\section*{Ionic strength limit for a repulsive window after undercut}

An alkaline cleaner dissolves a little oxide beneath an abrasive particle and leaves a liquid-filled gap. The particle then moves away from the wafer or back onto it, depending on the sign of the surface force at that gap. The problems below derive the largest ionic strength at which a repulsive range of gaps exists, and then the gap that the undercut must reach.

\textbf{Conventions.} A sphere of radius $R$ faces a flat plate across a gap $h$. A positive force $F$ pushes the sphere away from the plate. The elementary charge is $q$, Euler's number is $\mathrm{e}=\exp(1)$, and $\varepsilon$ is the absolute permittivity of the liquid. Electric potentials are zero in the bulk liquid. The potentials $\psi_1$ (sphere) and $\psi_2$ (plate) belong to the isolated surfaces and have the same sign. Concentrations are in mol/m$^3$, which equals mmol/L.

\textbf{Premises.} The potentials are weak, $q|\psi|\ll k_BT$. The fields of the two surfaces superpose linearly. The attraction is nonretarded with Hamaker constant $A>0$. The radius $R$ is much larger than $h$ and than the screening length, and the etched plate is flat over the interaction zone. No other forces act unless they are named.

\subsection*{Problem 1: Screening and ionic strength}

Ions of charge number $z_i$ have bulk concentrations $c_i$. Find the equation for a weak potential near a flat surface, and express the screening constant $\kappa$ through the ionic strength $I=\tfrac12\sum_i c_iz_i^2$.

\textbf{Solution.} With Boltzmann-distributed ions, Poisson's equation reads
\begin{equation}
\varepsilon\psi''=-qN_A\sum_i z_ic_i\exp\!\left(-\frac{z_iq\psi}{k_BT}\right).
\end{equation}
Expand the exponential to first order. The constant term vanishes because the bulk is neutral, $\sum_i z_ic_i=0$. What remains is
\begin{equation}
\psi''=\kappa^2\psi,\qquad \kappa^2=\frac{2q^2N_AI}{\varepsilon k_BT}.
\end{equation}
An isolated plate therefore has $\psi=\psi_2\mathrm{e}^{-\kappa x}$ at distance $x$, and the screening length is $1/\kappa$.

A fully dissociated salt of two monovalent ions at concentration $c$ gives $I=c$. A salt with one divalent cation and two monovalent anions gives $I=\tfrac12(4c+2c)=3c$.

\subsection*{Problem 2: Pressure between two plates}

Two parallel plates with isolated potentials $\psi_1$ and $\psi_2$ stand a distance $h$ apart. Find the electric double-layer pressure and the interaction energy per area.

\textbf{Solution.} The ions between the plates produce an osmotic pressure above that of the bulk, $k_BTN_A\sum_ic_i[\exp(-z_iq\psi/k_BT)-1]$. Its first-order term vanishes by neutrality, and its second-order term is $\tfrac12\varepsilon\kappa^2\psi^2$. The Maxwell tension along the field subtracts $\tfrac12\varepsilon\psi'^2$. The net pressure is
\begin{equation}
\Pi=\frac{\varepsilon}{2}\left(\kappa^2\psi^2-\psi'^2\right).
\end{equation}
Its derivative, $\varepsilon\psi'(\kappa^2\psi-\psi'')$, is zero, so $\Pi$ has the same value everywhere in the gap.

Insert the superposed field $\psi=a+b$, with $a=\psi_1\mathrm{e}^{-\kappa x}$ and $b=\psi_2\mathrm{e}^{-\kappa(h-x)}$. Then $\psi'=\kappa(b-a)$, and
\begin{equation}
\Pi=\frac{\varepsilon\kappa^2}{2}\left[(a+b)^2-(b-a)^2\right]=2\varepsilon\kappa^2ab
=2\varepsilon\kappa^2\psi_1\psi_2\,\mathrm{e}^{-\kappa h}.
\end{equation}
Like signs give $\Pi>0$, a repulsion. Integrating from $h$ to infinity gives the energy per area
\begin{equation}
W_{\rm el}(h)=2\varepsilon\kappa\psi_1\psi_2\,\mathrm{e}^{-\kappa h}.
\end{equation}

\subsection*{Problem 3: From plates to a sphere above a plate}

Find the total force on the sphere. For the attraction, use Hamaker's nonretarded pressure between half-spaces, $-A/(6\pi D^3)$ at separation $D$.

\textbf{Solution.} Near its lowest point the sphere has the local separation $D=h+\rho^2/(2R)$ at distance $\rho$ from the axis. Since $\rho\,d\rho=R\,dD$, summing the plate pressure over rings gives Derjaguin's relation
\begin{equation}
F=\int_0^\infty \Pi(D)\,2\pi\rho\,d\rho=2\pi R\int_h^\infty\Pi(D)\,dD=2\pi R\,W(h).
\end{equation}
The attractive energy per area is $-A/(12\pi h^2)$. Adding both parts,
\begin{equation}
F(h)=4\pi\varepsilon\kappa R\psi_1\psi_2\,\mathrm{e}^{-\kappa h}-\frac{AR}{6h^2}.
\end{equation}
Both terms are proportional to $R$, so the sign of the force does not depend on the particle size.

\subsection*{Problem 4: When does a repulsive gap exist?}

Find the condition on $\kappa$ for $F>0$ at some gap, and the gap at which the window opens.

\textbf{Solution.} Put $x=\kappa h$ and multiply $F>0$ by the positive factor $6h^2/R$. The condition becomes
\begin{equation}
x^2\mathrm{e}^{-x}>\frac{A\kappa}{24\pi\varepsilon\psi_1\psi_2}.
\end{equation}
The left side has the derivative $x(2-x)\mathrm{e}^{-x}$. It rises up to $x=2$ and falls beyond, so its maximum is $4/\mathrm{e}^2$. A repulsive gap exists if and only if the right side is below this maximum:
\begin{equation}
\boxed{\;\kappa<\kappa_*=\frac{96\pi\varepsilon\psi_1\psi_2}{\mathrm{e}^2A}\;}
\end{equation}
At $\kappa=\kappa_*$ the force is zero at $h=2/\kappa_*$ and attractive at every other gap. When $\kappa$ drops below $\kappa_*$, the window opens at this point. For each $\kappa<\kappa_*$ the gap $2/\kappa$ lies inside the window.

\subsection*{Problem 5: The limit as an ionic strength}

Convert the condition into a limit on $I$, with potentials that stay fixed when the liquid is diluted.

\textbf{Solution.} Solve the relation of Problem 1 for $I$ and insert $\kappa_*$:
\begin{equation}
I<I_*=\frac{\varepsilon k_BT}{2q^2N_A}\left(\frac{96\pi\varepsilon\psi_1\psi_2}{\mathrm{e}^2A}\right)^2 .
\end{equation}
At fixed $\varepsilon$ and $T$ the limit scales as $(\psi_1\psi_2/A)^2$. Halving one of the two potentials lowers it by a factor of 4.

\subsection*{Problem 6: Where does the particle go?}

For $\kappa<\kappa_*$, describe the motion of a particle released at rest in a viscous liquid, with thermal motion left out. Then find the work needed to bring it back toward the plate.

\textbf{Solution.} In terms of $\kappa_*$, the force is repulsive when
\begin{equation}
x^2\mathrm{e}^{-x}>\frac{4}{\mathrm{e}^2}\,\frac{\kappa}{\kappa_*}.
\end{equation}
Equality holds at two values $x_-<2<x_+$, which give the window edges $h_\pm=x_\pm/\kappa$. Three cases follow.
\begin{itemize}
\item For $h<h_-$ the force is attractive, and the particle returns to the plate.
\item For $h_-<h<h_+$ it moves outward and comes to rest at $h_+$.
\item For $h>h_+$ it is drawn inward to $h_+$.
\end{itemize}
The outer edge is thus a stable position. Carrying the particle farther away takes an additional outward force, such as one from the flow.

Integrating the force from $h$ to infinity gives the potential energy
\begin{equation}
U(h)=4\pi\varepsilon R\psi_1\psi_2\,\mathrm{e}^{-\kappa h}-\frac{AR}{6h}.
\end{equation}
It has a minimum at $h_+$ and a maximum at $h_-$. The barrier against return is $B=U(h_-)-U(h_+)$, and it is proportional to $R$.

\subsection*{Problem 7: How deep must the undercut be?}

The undercut has produced a definite gap $h$. Which values of $\kappa$ make the force repulsive there, and what is the smallest gap for which any value does?

\textbf{Solution.} Now hold $h$ fixed and put $y=\kappa h$. The condition of Problem 6 becomes
\begin{equation}
y\,\mathrm{e}^{-y}>\frac{4}{\mathrm{e}^2\kappa_*h}.
\end{equation}
The left side has its maximum $1/\mathrm{e}$ at $y=1$. A suitable $\kappa$ therefore exists if and only if
\begin{equation}
h>h_{\min}=\frac{4}{\mathrm{e}\,\kappa_*}=\frac{\mathrm{e}A}{24\pi\varepsilon\psi_1\psi_2}.
\end{equation}
For such a gap, equality holds at two values $y_1<1<y_2$, and the force is repulsive for
\begin{equation}
I_*\left(\frac{y_1}{\kappa_*h}\right)^2<I<I_*\left(\frac{y_2}{\kappa_*h}\right)^2 .
\end{equation}
There is a lower bound as well as an upper one. At fixed potentials the repulsive force at a given gap is proportional to $\kappa\mathrm{e}^{-\kappa h}$, which tends to zero for very small $\kappa$, while the attraction stays the same.

The two bounds merge at $h=h_{\min}$, where $\kappa=1/h_{\min}=\mathrm{e}\kappa_*/4$. The ionic strength that repels at the smallest gap is therefore
\begin{equation}
I_{\rm opt}=\frac{\mathrm{e}^2}{16}\,I_* .
\end{equation}

\subsection*{Problem 8: Ceria on silicon dioxide in an alkaline cleaner}

Treat a ceria particle on silicon dioxide as a model system at 298~K. The particle is a sphere of radius 200~nm. The assumed parameters are a relative permittivity of 80 for the cleaner, isolated potentials of −10~mV for the particle and −12~mV for the oxide, and a Hamaker constant of 60~meV. All ions are monovalent, and dilution with ion-free water leaves the assumed parameters unchanged.

(a) Find the ionic strength limit and the gap at which the window opens. (b) Find the window edges and the return barrier at ionic strengths of 2, 5 and 10~mol/m$^3$. (c) The undercut has produced a gap of 6~nm, and the cleaner is supplied as a concentrate with an ionic strength of 50~mol/m$^3$. By what factor must it be diluted?

\textbf{Solution.} (a) Both potentials are negative, so their product is positive and the double-layer force is repulsive. The boxed formula gives $\kappa_*=$ 0.361~nm$^{-1}$, a screening length of 2.77~nm. The limit is
\begin{equation}
I_*=\text{12.3}\ \text{mol/m}^3 ,
\end{equation}
and the window opens at a gap of 5.54~nm. If the ions came from a salt with one divalent cation and two monovalent anions instead, the same limit would be reached at a salt concentration of 4.09~mol/m$^3$.

The linear equation can be checked against these potentials. For monovalent ions the full charge density is proportional to $\sinh u$, with $u=q|\psi|/k_BT$, where the linear equation has $u$. In the superposed field $|\psi|$ cannot exceed $|\psi_1|+|\psi_2|$. Since $\sinh(u)/u$ grows with $u$, the full expression exceeds the linear one by at most 13 percent.

(b) The condition of Problem 6 is solved for its two roots at each ionic strength, and the barrier follows from $U$:

\begin{center}
\begin{tabular}{cccc}
$I$ (mol/m$^3$) & $h_-$ (nm) & $h_+$ (nm) & $B/k_BT$\\
\hline
2 & 4.43 & 31.3 & 11.6\\
5 & 4.08 & 15.9 & 4.77\\
10 & 4.38 & 8.32 & 0.592
\end{tabular}
\end{center}

From the first row to the last, the return barrier falls. The inner edge is smallest in the middle row, as Problem 7 leads one to expect: the smallest gap that can be made repulsive is $h_{\min}=$ 4.08~nm, reached at $I_{\rm opt}=$ 5.67~mol/m$^3$.

(c) The concentrate lies above $I_*$, so in it the particle is attracted at every gap. The undercut gap exceeds $h_{\min}$, so a suitable dilution exists. Problem 7 gives repulsion at this gap for ionic strengths between 0.334 and 12.1~mol/m$^3$. The dilution factor must therefore lie between 4.12 and 150.

Diluting to 5~mol/m$^3$, a factor of 10, meets this condition. The net force on the sphere at the undercut gap is then 3.45 × 10⁻¹²~N, directed away from the oxide. With thermal motion left out, it moves the particle to the outer edge at 15.9~nm, where the particle comes to rest.

Which ionic strengths repel the particle at a given gap? The plot shows the two bounds of Problem 7 against $h$, for isolated potentials of −10 and −12~mV, a Hamaker constant of 60~meV, a relative permittivity of 80 and a temperature of 298~K. The force is repulsive between the curves, and at the undercut gap dilution brings the cleaner from above $I_*$ into this range.

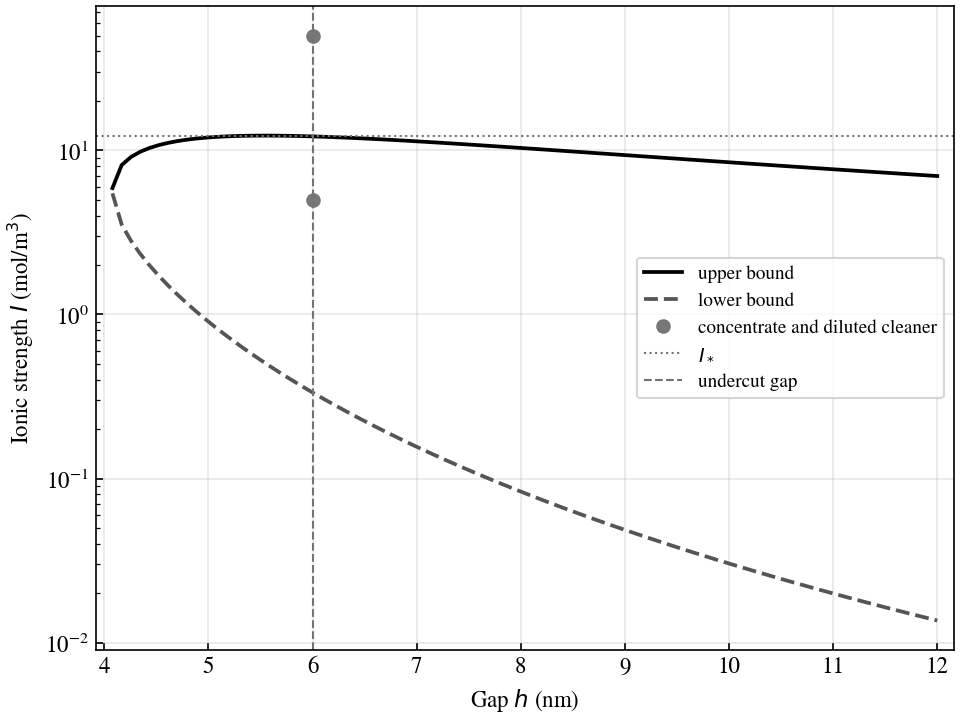

